## Sound through an immersed silicon wafer

**Lecturer:** Fix the system first. A plane sound wave of angular frequency $\omega=2\pi f$ meets a lossless, laterally unbounded (001) silicon wafer at normal incidence. The wafer fills $0\le x\le d$. The same lossless liquid fills both sides, and no wave returns from the far side.

All fields are linear and are real parts of $p(x)e^{-i\omega t}$ and $v(x)e^{-i\omega t}$. Here $p$ is the sound pressure in the liquid and minus the normal stress in the wafer, and $v$ is the particle velocity along $x$. Index 1 means liquid, index 2 means wafer, and $Z=\rho c$ is the impedance. The incident pressure has amplitude 1 at $x=0$.

**Student:** And the numbers?

**Lecturer:** The frequency is 5.4 MHz and the thickness 0.775 mm. The stiffness of silicon is $C_{11}=$ 165.64 GPa (compiled value, Oses 2018). The wafer density is an assumed 2330 kg/m³. The water is a model liquid with an assumed density of 1000 kg/m³ and an assumed sound speed of 1500 m/s. Now show me your attempt, marked as what it is.

> **WRONG ATTEMPT: one line below is false, and so is the answer.**
>
> **W1.** In front of the wafer, $p=e^{ik_1x}+r\,e^{-ik_1x}$ and $Z_1v=e^{ik_1x}-r\,e^{-ik_1x}$, with $k_1=\omega/c_1$. Behind it, $p=Z_1v=t\,e^{ik_1(x-d)}$.
>
> **W2.** The source sets the wavelength, so the wave keeps $k_1$ inside the wafer:
> $$p=A\,e^{ik_1x}+B\,e^{-ik_1x},\qquad Z_2v=A\,e^{ik_1x}-B\,e^{-ik_1x}.$$
>
> **W3.** Pressure and velocity are continuous at both faces. Eliminating $A$, $B$ and $r$ gives
> $$T_\text{wrong}=|t|^2=\frac{1}{1+\frac14\left(\frac{Z_2}{Z_1}-\frac{Z_1}{Z_2}\right)^2\sin^2(k_1d)}.$$
>
> **W4.** Full transmission needs $d=n\lambda_1/2$. At 5.4 MHz the wafer transmits a fraction 0.0245 of the intensity.

### The symptom

**Student:** I don't see what is wrong with it. I computed the reflected fraction too, and the two add up to 1.

**Lecturer:** They do, and we'll see why that proves little. Try another test. Let the wafer become rigid: $c_2\to\infty$ at fixed density $\rho_2$. What does your formula say?

**Student:** $Z_2=\rho_2c_2$ goes to infinity, and $k_1d$ stays put. So $T_\text{wrong}\to0$, unless $\sin(k_1d)=0$, in which case it is 1.

**Lecturer:** Now do the rigid wafer with Newton's second law. It moves as a whole with one velocity $v$ and has mass per area $m=\rho_2d$. At the faces,
$$Z_1v=1-r,\qquad Z_1v=t,$$
and the pressure difference accelerates the mass:
$$(1+r)-t=-i\omega m\,v.$$

**Student:** The first pair gives $r=1-t$. Then $2-2t=-i\omega m\,t/Z_1$, so
$$t=\frac{1}{1-\dfrac{i\omega m}{2Z_1}},\qquad T_\text{rigid}=\frac{1}{1+\left(\dfrac{\omega m}{2Z_1}\right)^2}.$$

**Lecturer:** For finite, nonzero $\omega m/Z_1$ that lies strictly between 0 and 1. Your formula gives either 0 or 1. It contradicts Newton's law for every thickness.

**Student:** But silicon isn't rigid. Why should I care about a wafer that doesn't exist?

**Lecturer:** Because your derivation never used a particular value of $c_2$. If its lines were right for silicon, they would be right for any larger $c_2$, and the limit would have to agree.

### The faulty line

**Student:** Then which line is it? The transducer does drive the whole thing.

**Lecturer:** It is W2. The transducer sets the frequency. Continuity at a face must hold at every time $t$ at a fixed $x$, which forces the same $\omega$ on both sides. It compares nothing at different $x$, so it places no demand on $k$. The wavenumber comes from the equations of motion inside the wafer.

**Student:** Which are?

**Lecturer:** For displacement along the cube axis $x$, varying with $x$ alone, the normal stress is $C_{11}$ times the strain. Newton's law and the time derivative of Hooke's law read
$$-i\omega\rho_2v=-\frac{dp}{dx},\qquad -i\omega p=-C_{11}\frac{dv}{dx}.$$
Eliminate $v$:
$$C_{11}\frac{d^2p}{dx^2}=-\rho_2\omega^2p.$$
A wave $e^{\pm ikx}$ solves this if $C_{11}k^2=\rho_2\omega^2$, so
$$k_2=\frac{\omega}{c_2},\qquad c_2=\sqrt{\frac{C_{11}}{\rho_2}}.$$
With our inputs $c_2$ is 8430 m/s.

**Student:** And if I insist on $k_1$?

**Lecturer:** Then the left side exceeds the right in magnitude by the factor $C_{11}k_1^2/(\rho_2\omega^2)=(c_2/c_1)^2$, which is 31.6 here. Your wave does not obey the wafer's equation of motion.

**Student:** I did put $c_2$ into $Z_2$, though. Isn't that enough?

**Lecturer:** No. $Z_2$ fixes the ratio of pressure to velocity in a travelling wave. The phase gained across the wafer is a separate quantity, $k_2d$. Both contain $c_2$, and both need it.

### The mended derivation

**Lecturer:** Keep W1. Write $\varphi$ for the phase across the wafer and do the matching once for any real $\varphi$. Inside,
$$p=A\,e^{i\varphi x/d}+B\,e^{-i\varphi x/d},\qquad Z_2v=A\,e^{i\varphi x/d}-B\,e^{-i\varphi x/d}.$$
At the back face $p(d)=t$ and $v(d)=t/Z_1$. What are $A$ and $B$?

**Student:** Adding and subtracting at $x=d$,
$$A=\frac t2\left(1+\frac{Z_2}{Z_1}\right)e^{-i\varphi},\qquad B=\frac t2\left(1-\frac{Z_2}{Z_1}\right)e^{i\varphi}.$$

**Lecturer:** So at the front face
$$p(0)=A+B=t\left(\cos\varphi-i\frac{Z_2}{Z_1}\sin\varphi\right),$$
$$Z_1v(0)=\frac{Z_1}{Z_2}(A-B)=t\left(\cos\varphi-i\frac{Z_1}{Z_2}\sin\varphi\right).$$
W1 says that these equal $1+r$ and $1-r$. Their sum is 2, hence
$$t=\frac{1}{\cos\varphi-\frac i2\left(\frac{Z_2}{Z_1}+\frac{Z_1}{Z_2}\right)\sin\varphi}.$$
Half their difference is
$$r=-\frac i2\left(\frac{Z_2}{Z_1}-\frac{Z_1}{Z_2}\right)\sin\varphi\;t.$$

**Student:** For the intensity I need $|t|^2$, since the liquid is the same on both sides. I replace $\cos^2\varphi$ by $1-\sin^2\varphi$ and use
$$\frac14\left(\frac{Z_2}{Z_1}+\frac{Z_1}{Z_2}\right)^2-1=\frac14\left(\frac{Z_2}{Z_1}-\frac{Z_1}{Z_2}\right)^2.$$

**Lecturer:** Good. Now insert the phase that the wafer's equation of motion demands, $\varphi=k_2d$:
$$\boxed{T=\frac{1}{1+\frac14\left(\frac{Z_2}{Z_1}-\frac{Z_1}{Z_2}\right)^2\sin^2(k_2d)}}$$
For $Z_1\ne Z_2$, full transmission requires $\sin(k_2d)=0$, that is
$$d=\frac{n\lambda_2}{2},\qquad f_n=\frac{n\,c_2}{2d},\qquad n=1,2,\dots$$

**Student:** And my energy check?

**Lecturer:** Look at $r$. Its squared magnitude is
$$|r|^2=\frac14\left(\frac{Z_2}{Z_1}-\frac{Z_1}{Z_2}\right)^2\sin^2\varphi\;|t|^2,$$
so $|r|^2+|t|^2=1$ for every real $\varphi$. The check passes with $k_1d$ as well as with $k_2d$. It cannot detect a wrong wavelength.

**Student:** Does the new formula survive the rigid limit?

**Lecturer:** As $c_2\to\infty$, the phase $\omega d/c_2$ shrinks while $Z_2$ grows, and
$$\left(\frac{Z_2}{Z_1}-\frac{Z_1}{Z_2}\right)\sin\frac{\omega d}{c_2}\;\to\;\frac{\rho_2c_2}{Z_1}\,\frac{\omega d}{c_2}=\frac{\omega m}{Z_1}.$$
That reproduces $T_\text{rigid}$.

### One more objection

**Student:** I still don't believe full transmission. A single face passes a fraction $4Z_1Z_2/(Z_1+Z_2)^2$ of the intensity, which is 0.264 here. Two faces should pass its square, 0.0695.

**Lecturer:** That square counts the first pass and drops the echoes. Inside the wafer each face reflects pressure with the factor $s=(Z_1-Z_2)/(Z_1+Z_2)$. The pressure factors for entering and leaving are $2Z_2/(Z_1+Z_2)$ and $2Z_1/(Z_1+Z_2)$, and their product is $1-s^2$. Each round trip multiplies the wave by $s^2e^{2i\varphi}$. Since $|s|<1$, the amplitudes sum to
$$t=(1-s^2)\,e^{i\varphi}\sum_{j=0}^{\infty}\left(s^2e^{2i\varphi}\right)^j=\frac{(1-s^2)\,e^{i\varphi}}{1-s^2e^{2i\varphi}}.$$

**Student:** At $\varphi=n\pi$ every echo leaves in phase with the first pass, and the sum is $t=(-1)^n$. So $T=1$.

**Lecturer:** And for other phases this is the same $t$ as before, reached without solving for $A$ and $B$.

### The size of the error

**Student:** How far off was I?

**Lecturer:** The impedance ratio $Z_2/Z_1$ is 13.1, and the first half-wave frequency is $c_2/(2d)=$ 5.44 MHz. At the working frequency of 5.4 MHz:

| | Wrong attempt | Mended result |
|---|---|---|
| Wavelength used | $\lambda_1=$ 0.278 mm | $\lambda_2=$ 1.56 mm |
| Phase across wafer, divided by $\pi$ | 5.58 | 0.993 |
| Transmitted intensity fraction | 0.0245 | 0.978 |

Your value is too small by a factor of 39.9. These are results of the model, since they rest on the assumed densities and the assumed liquid sound speed.

**Student:** I would have retuned the transducer to get more sound through.

**Lecturer:** To where?

**Student:** My peaks lie at $n\,c_1/(2d)$. The nearest one is $n=6$, at 5.81 MHz, where I would have promised full transmission.

**Lecturer:** The mended formula gives 0.348 there. Your correction would have lowered the transmitted fraction from 0.978 to 0.348. The half-wave condition counts wavelengths inside the wafer, so the length that enters it is $\lambda_2=c_2/f$.

The transmitted intensity fraction is plotted here against frequency for the wafer of thickness 0.775 mm in the model liquid, once with the phase $k_2d$ and once with $k_1d$. The mended curve has a broad peak close to the working frequency of 5.4 MHz. The wrong curve is low there and has a narrow peak at 5.81 MHz, where the mended curve has already fallen to 0.348.

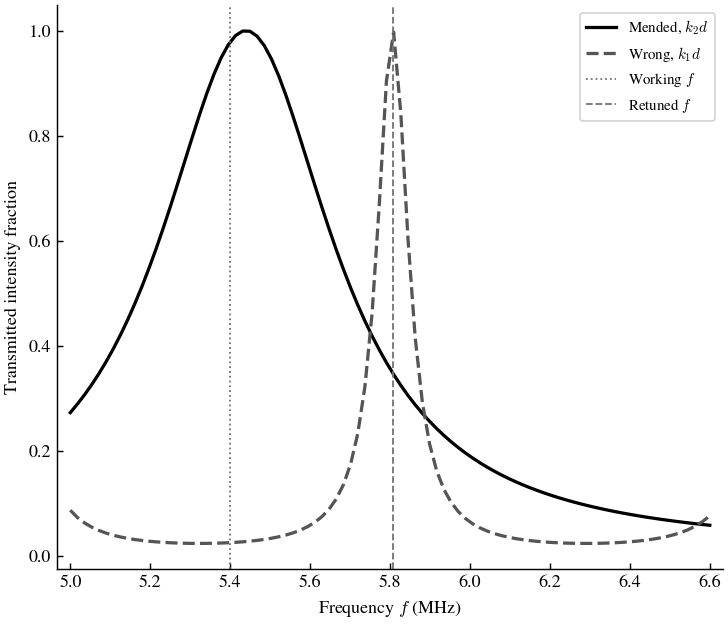

